Renewal theorem for the Fano factor: problems with solutions

Premises and notation

An energy E > 0 is deposited in a semiconductor and is spent on making electron–hole pairs one after another. The i-th pair consumes an energy Xᵢ > 0, which includes the gap energy and all losses assigned to that pair. The Xᵢ are independent and identically distributed, with mean w and finite variance s², and their distribution does not depend on E. A single such energy is written X.

The first n pairs consume Sₙ = X₁ + … + Xₙ, with S₀ = 0. The pair number N is the largest n for which Sₙ ≤ E, and the remainder of the deposit makes no pair. Angle brackets denote averages, P a probability, Var a variance and σ a standard deviation. We write x = E/w. The Fano factor at the energy E, and its limit, are

F(E) = Var N/⟨N⟩,   F = lim F(E) for E → ∞.

Problem 1. From energies to counts

(a) Express ⟨N⟩ and ⟨N(N + 1)⟩ through the probabilities P(Sₙ ≤ E).
(b) Show that both averages are finite.
(c) Find F(E) when every pair costs the same energy, and when X is exponentially distributed.

Solution

(a) The sums Sₙ increase with n, so at least n pairs are made if and only if Sₙ ≤ E:

P(N ≥ n) = P(Sₙ ≤ E).   (1)

The number N is the sum of 1 over n = 1, …, N, and N(N + 1) is the sum of 2n over the same range. The n-th term is present when N ≥ n. Averaging gives

⟨N⟩ = Σ P(Sₙ ≤ E),   ⟨N(N + 1)⟩ = Σ 2n P(Sₙ ≤ E),   (2)

with both sums running over n ≥ 1.

(b) Define φ(p) = ⟨exp(−pX)⟩. For real p > 0 we have φ(p) < 1, because X is positive. The quantity exp[p(E − Sₙ)] is positive, and it is at least 1 when Sₙ ≤ E. Its average factorises by independence, so

P(Sₙ ≤ E) ≤ exp(pE) φ(p)ⁿ.

The probabilities fall at least geometrically with n, and both sums in (2) converge.

(c) If every pair costs w, then s = 0 and N is the integer part of x. Its variance vanishes, and F(E) = 0 for E ≥ w.

If X has the density exp(−X/w)/w, then s = w. Repeated convolution gives Sₙ the density Sⁿ⁻¹ exp(−S/w)/[(n − 1)! wⁿ] at the value S. The event N = n requires Sₙ = S ≤ E and a next cost larger than E − S, which has the probability exp[−(E − S)/w]. The two exponentials combine to exp(−x), and integration over S from 0 to E gives

P(N = n) = xⁿ exp(−x)/n!.   (3)

For n = 0 the same formula follows from P(X₁ > E) = exp(−x). This is the Poisson distribution, whose mean and variance both equal x, so F(E) = 1. In both cases the Fano factor equals s²/w².

Problem 2. Sums with a random number of terms

Let M = N + 1 be the index of the first pair that the deposit cannot pay for, and let T = X₁ + … + X_M.

(a) For a function ψ ≥ 0 with finite ⟨ψ(X)⟩, find the average of ψ(X₁) + … + ψ(X_M).
(b) Find the mean and the mean square of D = T − wM.

Solution

(a) Let χᵢ be 1 if i ≤ M and 0 otherwise. The condition i ≤ M means Sᵢ₋₁ ≤ E. Hence χᵢ is fixed by X₁, …, Xᵢ₋₁ and is independent of Xᵢ. The sum of all χᵢ is M. The non-negative terms may be averaged one by one:

⟨ψ(X₁) + … + ψ(X_M)⟩ = Σ ⟨χᵢ ψ(Xᵢ)⟩ = ⟨ψ(X)⟩ Σ ⟨χᵢ⟩ = ⟨ψ(X)⟩⟨M⟩.   (4)

The factor ⟨M⟩ is finite by Problem 1(b). The choice ψ(X) = X gives Wald's first identity,

⟨T⟩ = w⟨M⟩.   (5)

(b) Equation (5) says that ⟨D⟩ = 0. For the mean square write

D = Σ χᵢ (Xᵢ − w).

Consider the product of the terms i and k with i < k. The factor χᵢ χₖ (Xᵢ − w) is fixed by X₁, …, Xₖ₋₁. The remaining factor Xₖ − w is independent of it and has mean zero, so the product averages to zero. The square of the term i has the average s²⟨χᵢ⟩, since χᵢ² = χᵢ.

The terms are therefore orthogonal, and their mean squares have a finite sum. The series converges in mean square, and we obtain Wald's second identity,

⟨D²⟩ = s²⟨M⟩.   (6)

Problem 3. The overshoot and the mean pair number

The overshoot R = T − E is the energy that is missing for pair number M.

(a) Show that ⟨R²⟩/⟨M⟩ → 0 as E → ∞.
(b) Deduce the leading term of ⟨N⟩.

Solution

(a) The first M − 1 costs add up to at most E and the first M to more than E, so 0 < R ≤ X_M. Equation (5) becomes

w⟨M⟩ = E + ⟨R⟩.   (7)

In particular ⟨M⟩ > E/w, so ⟨M⟩ grows without limit with E.

Choose an energy a > 0. Put ψ(X) = X² for X > a and ψ(X) = 0 otherwise, and write q(a) = ⟨ψ(X)⟩. If X_M ≤ a, then R² ≤ a². If X_M > a, then R² ≤ ψ(X_M). In either case

R² ≤ a² + ψ(X₁) + … + ψ(X_M).

Averaging with (4) and dividing by ⟨M⟩ gives

⟨R²⟩/⟨M⟩ ≤ a²/⟨M⟩ + q(a).

At fixed a the first term on the right vanishes as E → ∞. The second is the part of ⟨X²⟩ that comes from costs above a. Since ⟨X²⟩ = w² + s² is finite, q(a) can be made as small as we wish by taking a large. Hence

⟨R²⟩/⟨M⟩ → 0.   (8)

(b) The inequality ⟨R⟩² ≤ ⟨R²⟩ and (8) imply ⟨R⟩/⟨M⟩ → 0. Dividing (7) by ⟨M⟩ then shows that E/⟨M⟩ → w. With N = M − 1,

⟨N⟩ = E/w + o(E),   (9)

where o(E) denotes a term whose ratio to E tends to zero.

Problem 4. The renewal theorem

(a) Find the leading term of Var N and the limit F.
(b) For s > 0, find the limiting shape of the distribution of N.
(c) The deposit is estimated as wN. Find the width of this estimate in the same limit.

Solution

(a) The definitions T = E + R and D = T − wM give

wM = E + R − D.

The energy E is fixed, and M differs from N by a constant, so wσ(N) = σ(R − D). Standard deviations obey the triangle inequality whatever the correlation between the variables. Therefore σ(R − D) differs from σ(D) by at most σ(R). With σ(D) = s√⟨M⟩ from (6), and σ(R)² ≤ ⟨R²⟩,

|wσ(N) − s√⟨M⟩| ≤ √⟨R²⟩.   (10)

Divide by √⟨M⟩. The right side tends to zero by (8), so w² Var N/⟨M⟩ → s². Since ⟨M⟩/E → 1/w,

Var N = E s²/w³ + o(E).   (11)

The ratio of (11) to (9) is the renewal theorem for the Fano factor:

F = s²/w².   (12)

It holds for independent, identically distributed, positive costs with finite variance. The limit F is the squared relative spread of the energy consumed per pair. It lies below the Poisson value 1 if and only if s < w, and two cost distributions with the same w and s have the same F.

(b) Fix a real number y, and let n be the smallest integer not below x + y√(Fx). By (1),

P(N ≥ n) = P[(Sₙ − nw)/(s√n) ≤ (E − nw)/(s√n)].

As E → ∞ we have n/x → 1, and E − nw differs from −yw√(Fx) = −ys√x by less than w. The bound inside the probability thus tends to −y. By the central limit theorem for independent, identically distributed terms of finite variance, (Sₙ − nw)/(s√n) tends to a standard normal variable. That variable lies below −y with the same probability as it lies above y. Hence (N − x)/√(Fx) also tends in distribution to a standard normal variable.

(c) To leading order the estimate wN has the mean E and the variance w²Fx = FwE. A Gaussian falls to half its peak at √(2 ln 2) standard deviations from its centre. The full width at half maximum of the limiting Gaussian is therefore

Δ = √(8 ln 2 · FwE).   (13)

Problem 5. The terms that follow the leading order

Add these premises: X has a density, and for some b > 0 the function φ(p) is analytic in the half-plane Re p > −b and is bounded there by a constant times 1/|p| at large |p|. Let g = ⟨(X − w)³⟩/w³.

(a) Find the constant terms of ⟨N⟩ and Var N at large E.
(b) Check them for a cost that is the sum of three independent exponential stages, each of mean w/3, at x = 10.

Solution

(a) The Laplace transform of P(Sₙ ≤ E) with respect to E is φⁿ/p. Summing the geometric series in (2) gives the transforms

φ/[p(1 − φ)] for ⟨N⟩,   2φ/[p(1 − φ)²] for ⟨N(N + 1)⟩.

Because X has a density, |φ| < 1 for Re p ≥ 0 except at p = 0. The zeros of 1 − φ are isolated, and they lie in a bounded region because φ vanishes at large |p|. There is thus a γ between 0 and b such that 1 − φ has no zero with Re p ≥ −γ other than p = 0.

Shift the inversion contour to Re p = −γ. The transforms fall at least as 1/|p|² along this line, so it contributes a term of order exp(−γE). The rest is the residue at p = 0.

Put z = pw and u = −ln φ. The first three cumulants of X are w, Fw² and gw³, so

u = z − Fz²/2 + gz³/6 + O(z⁴).

Expanding first in u and then in z gives

φ/(1 − φ) = 1/u − 1/2 + O(u) = 1/z + (F − 1)/2 + O(z),

2φ/(1 − φ)² = 2/u² − 1/6 + O(u²) = 2/z² + 2F/z + 3F²/2 − 2g/3 − 1/6 + O(z).

The inversion multiplies these by exp(zx)/z, and the residue turns each 1/zᵏ into xᵏ/k!. Up to exponentially decaying terms,

⟨N⟩ = x + (F − 1)/2,   (14)

⟨N(N + 1)⟩ = x² + 2Fx + 3F²/2 − 2g/3 − 1/6.

Now use Var N = ⟨N(N + 1)⟩ − (⟨N⟩ + 1/2)² + 1/4, where ⟨N⟩ + 1/2 = x + F/2. The terms in x² cancel, and

Var N = Fx + 1/12 + 5F²/4 − 2g/3,   (15)

again up to terms that decay exponentially with E. The leading terms reproduce (9) and (11). For the exponential cost, F = 1 and g = 2, and both constants vanish, in agreement with (3).

(b) Here φ = (1 + pw/3)⁻³, which meets the premises for b < 3/w. Each stage has the variance w²/9 and the third central moment 2w³/27. These add over the independent stages, so F = 1/3 and g = 2/9. Equations (14) and (15) give

⟨N⟩ = x − 1/3 = 9.6667,   Var N = x/3 + 2/27 = 3.4074.

For a direct count, apply (3) to the stages. The number J of completed stages is Poisson distributed with mean 3x, and N is the integer part of J/3. Summing over J gives ⟨N⟩ = 9.6667 and Var N = 3.4074, in agreement with the formulas. At this energy F(E) = 0.352, which lies above its limit 1/3.

The Fano factor of the direct count falls from near the Poisson value towards s²/w² = 1/3 as the deposit grows, as the figure shows for the three-stage cost as a function of x = E/w. The ratio of (15) to (14) follows it closely from about x = 1 upwards, because the omitted terms decay exponentially. The limit itself is approached much more slowly, since the constant terms leave an excess that falls only as 1/x.

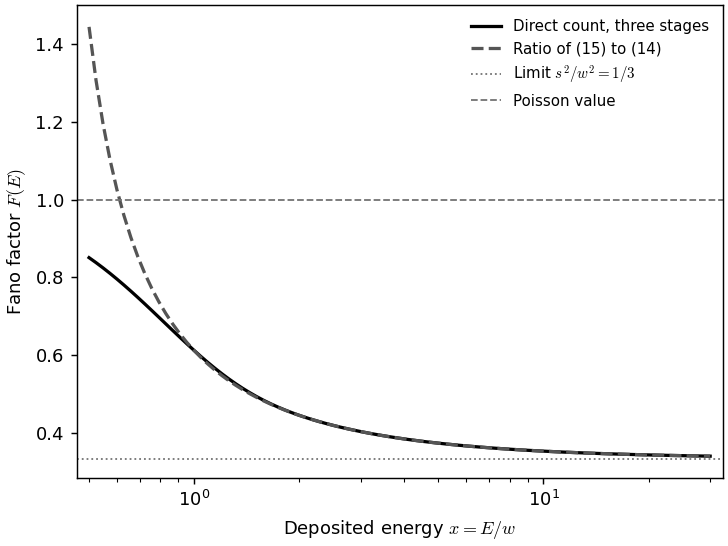

Problem 6. A model for the cost of a pair in silicon

The mean energy per pair is given as w = 3.65 eV. Use the compiled values for silicon at 300 K of the band gap, E_g = 1.12 eV (Wing 2021), and of the transverse optical phonon wavenumber, ν̃ = 517 cm⁻¹ (Ioffe Institute). Assume the model

X = E_g + K₁ + K₂ + jε,

with K₁, K₂ and j independent. The kinetic energies K₁ and K₂ left to the electron and the hole are each uniform between 0 and K = κE_g, with the assumed value κ = 1.5. Every phonon is assumed to have the energy ε = hcν̃, where h is Planck's constant and c the speed of light. The phonon number j follows from a sequence of independent collisions, each of which emits a phonon with probability r or ends the sequence by making the pair with probability 1 − r.

(a) Fix r from w.
(b) Find s, F and g.
(c) Find F if j is instead assumed to be Poisson distributed with the same mean.
(d) Show that the model of (a) and (b) meets the premises of Problem 5.

Solution

(a) The phonon energy is ε = 64.1 meV. The probability of j emissions followed by a pair is (1 − r)rʲ, with the mean m = r/(1 − r). Summing the geometric series gives

⟨exp(tj)⟩ = 1/[1 − m(exp t − 1)].

The first three derivatives of its logarithm at t = 0 are the mean m, the variance m(m + 1) and the third central moment m(m + 1)(2m + 1).

Each kinetic energy has the mean K/2, the variance K²/12 and, by symmetry, no third central moment. Here K = 1.68 eV. The mean cost is

w = E_g + K + mε.

The phonons thus take mε = 0.850 eV per pair on average. This gives m = 13.3 and r = m/(m + 1) = 0.930.

(b) The variances of independent parts add, and the fixed gap contributes none:

s² = K²/6 + ε² m(m + 1).   (16)

The kinetic term is 0.470 eV², and the phonon term, which is the larger, is 0.777 eV². Hence s² = 1.25 eV² and s = 1.12 eV. By (12) the Fano factor of the model is

F = s²/w² = 0.0936.

Third central moments also add, so g = ε³ m(m + 1)(2m + 1)/w³ = 0.0282.

(c) A Poisson number of mean m has the variance m. The phonon term in (16) becomes ε²m = 0.0545 eV², and F = 0.0394. The two models share the gap, the phonon energy and w, yet they have different Fano factors. These three quantities therefore do not determine F.

(d) The cost has a density because K₁ has one. The function φ is the product of the factors of the four independent parts:

φ(p) = exp(−pE_g) · {[1 − exp(−pK)]/(pK)}² · (1 − r)/[1 − r exp(−pε)].

The singularity at p = 0 is removable. Choose b between 0 and ln(1/r)/ε. For Re p > −b the last denominator stays away from zero and all the exponentials are bounded. So φ is analytic there and is bounded by a constant times 1/|p|², which meets the premises.

Problem 7. A silicon X-ray pixel

A silicon pixel absorbs a photon of energy E = 5.9 keV, with w = 3.65 eV. Assume that the whole energy is deposited in the pixel and that one electron is collected for every pair. For (a) to (c) take the cost distribution of Problem 6(a) and (b).

(a) Find the mean and the standard deviation of the electron number to leading order, and compare the constant terms of (14) and (15) with the leading ones.
(b) Find the line width in the Gaussian limit, and compare it with that of a Poisson count of the same mean.
(c) The readout adds independent Gaussian noise of zero mean, with an assumed standard deviation ρ = 4 electrons. Find the total width.
(d) A made-up reading for another pixel with the same E, w and ρ gives a full width at half maximum of 125 eV. With pair statistics and read noise as its two sources of width, find F and s.

Solution

(a) Equation (9) gives the mean

⟨N⟩ = E/w = 1616.4,

which does not depend on the cost model. Equation (11) gives, for the model,

Var N = E s²/w³ = FE/w = 151.3.

The standard deviation is σ(N) = 12.3 electrons, or 0.761 % of the mean.

By Problem 6(d), equations (14) and (15) apply. The constant in the mean is (F − 1)/2 = −0.453. The constant in the variance is 1/12 + 5F²/4 − 2g/3 = 0.0755. Each is smaller in magnitude than a thousandth of its leading term. The remaining parts use the leading terms.

(b) The energy estimate wN has the standard deviation √(FwE) = 44.9 eV. By (13) its full width at half maximum is

Δ = 106 eV.

A Poisson count has F = 1, a standard deviation of 40.2 electrons and a width of 346 eV. The model's line is narrower by the factor √F = s/w = 0.306.

(c) The sum of two independent Gaussian variables is Gaussian, and their variances add. In units of electrons the total variance is FE/w + ρ², so the width in energy is

Δ_tot = √[8 ln 2 · (FwE + w²ρ²)].   (17)

The total noise is 12.9 electrons, and Δ_tot = 111 eV. The pair statistics supply 90 % of the variance. By (17), reducing the read noise brings the width of the model pixel down towards 106 eV and cannot bring it lower.

(d) Solving (17) for F gives

F = [Δ_tot²/(8 ln 2) − w²ρ²]/(wE) = 0.121.

Under the premises of the renewal theorem, (12) converts this into the spread of the energy consumed by a single pair:

s = w√F = 1.27 eV.

The made-up line width of 125 eV at 5.9 keV thus corresponds to pairs that cost 3.65 eV on average, with a standard deviation of 1.27 eV.